## Model and dimensionless groups

I take an undercut silicon ring with linear absorption. $P_0$ is the absorbed power on resonance, $\gamma$ the half width at half maximum in ordinary frequency, and $G_t,G_c>0$ the red thermal and blue carrier shifts per absorbed power. The response times are $\tau_t,\tau_c$, and the cavity follows instantly.

With $x=(\nu_{\rm res}-\nu_{\rm laser})/\gamma$, $L=1/(1+x^2)$ and $p_{t,c}=G_{t,c}P_0/\gamma$, the scaled shifts obey

$$\tau_t\dot\theta=p_tL-\theta,\qquad \tau_c\dot n=p_cL-n,\qquad x=\delta-\theta+n,$$

where $\delta$ is the cold offset. Seven quantities in two dimensions (time, power) give five groups: $p_c$, $q=p_t/p_c$, $r=\tau_c/\tau_t$, $\delta$ and $\gamma\tau_c$. The last drops out because the cavity is instantaneous. I keep $r<1$.

## Onset

Linearising with $s=L'(x)$, I get

$$\mathrm{tr}=s\left(\frac{p_c}{\tau_c}-\frac{p_t}{\tau_t}\right)-\frac1{\tau_c}-\frac1{\tau_t},\qquad \det=\frac{1-s(p_c-p_t)}{\tau_t\tau_c}.$$

Oscillatory onset needs $\mathrm{tr}=0$ and $\det>0$; growth follows for $\mathrm{tr}>0$.

If $s<0$, these would require $|s|(rp_t-p_c)\ge1+r$ and $|s|(p_t-p_c)<1$, which contradict each other for $r<1$. So $s>0$, hence $x<0$: the laser sits above the shifted resonance.

Setting $\mathrm{tr}=0$ gives $p_c=(1+r)/[s(1-rq)]$. The largest slope, $s_m=3\sqrt3/8$ at $x=-1/\sqrt3$, gives the lowest threshold:

$$p_{\rm th}=\frac{8}{3\sqrt3}\,\frac{1+r}{1-rq},\qquad \Omega^2=\frac{q-r}{(1-rq)\,\tau_t\tau_c},\qquad r<q<\frac1r.$$

## Regimes

Write $A=8/(3\sqrt3)$.

| Regime | $p_{\rm th}$ | $\Omega^2\tau_t\tau_c$ |
|---|---|---|
| $r\to0$, fixed $q$ | $A[1+r(1+q)]$ | $q[1+r(q-1/q)]$ |
| $\eta=q-r\to0$ | $\frac{A}{1-r}\left[1+\frac{r\eta}{1-r^2}\right]$ | $\frac{\eta}{1-r^2}\left[1+\frac{r\eta}{1-r^2}\right]$ |
| $\epsilon=1-rq\to0$ | $A(1+r)/\epsilon$ | $(1-r^2)/(r\epsilon)-1/r$ |

I place the crossovers at $q=2r$, where $q-r$ is half of $q$, and at $q=1/(2r)$, where $1-rq$ is one half.

**Drive.** For $q\ge1$, $\det>0$ throughout $x<0$. With $\mu=p_c/p_{\rm th}-1$, the unstable window has edges where $s=s_m/(1+\mu)$.

- Small $\mu$: $s\simeq s_m[1-\frac94(\Delta x)^2]$, so the full width is $\frac43\sqrt\mu$.
- Large $\mu$: the edges are $-x\simeq s/2+s^3/4$ and $-x\simeq y_0-2/(3y_0)$, with $y_0=(2/s)^{1/3}$.

The leading widths $\frac43\sqrt\mu$ and $(2\mu/s_m)^{1/3}$ cross at $\mu=27/16$.

The edge condition $s=s_m/(1+\mu)$, solved numerically, gives the full width of the unstable window, plotted against $\mu$ with its two leading forms; the curves hold for any fixed $r<1$ and $q\ge1$ with $rq<1$. The full width follows the square root at small $\mu$ and the cube root at large $\mu$. At the crossing it is 1.51, below the 1.73 that both leading forms give.

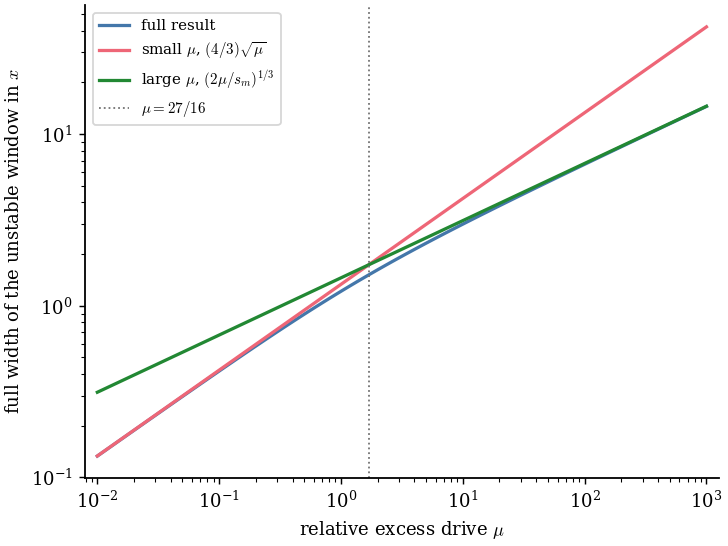

**Undercut.** Let thermal resistance $R$ vary at fixed heat capacity $C$: $\tau_t=RC$, $G_t=gR$. Then $rq=g\tau_c/(G_cC)$ is independent of $R$, and

$$\Omega^2=\frac{1}{1-rq}\left[\frac{g}{G_cC\tau_c}-\frac1{\tau_t^2}\right].$$

Better isolation therefore drives $\Omega$ to a plateau, and $p_{\rm th}$ to $A/(1-rq)$.

## Numbers for the model ring

I assume $\tau_t=$ 50 µs, $\tau_c=$ 5 ns, $\gamma=$ 2 GHz, $G_t=$ 2000 GHz/mW and $G_c=$ 500 GHz/mW. These give:

- $r=$ 1.00 × 10⁻⁴ and $q=$ 4, inside the allowed interval;
- $p_{\rm th}=$ 1.54, or $P_0=$ 6.16 µW absorbed on resonance;
- $\Omega/2\pi=$ 0.637 MHz at onset;
- at twice threshold, instability for $-x$ between 0.172 and 1.39.

The relative threshold correction $r(1+q)$ is 5.00 × 10⁻⁴, so this model ring lies on the slow-thermal plateau.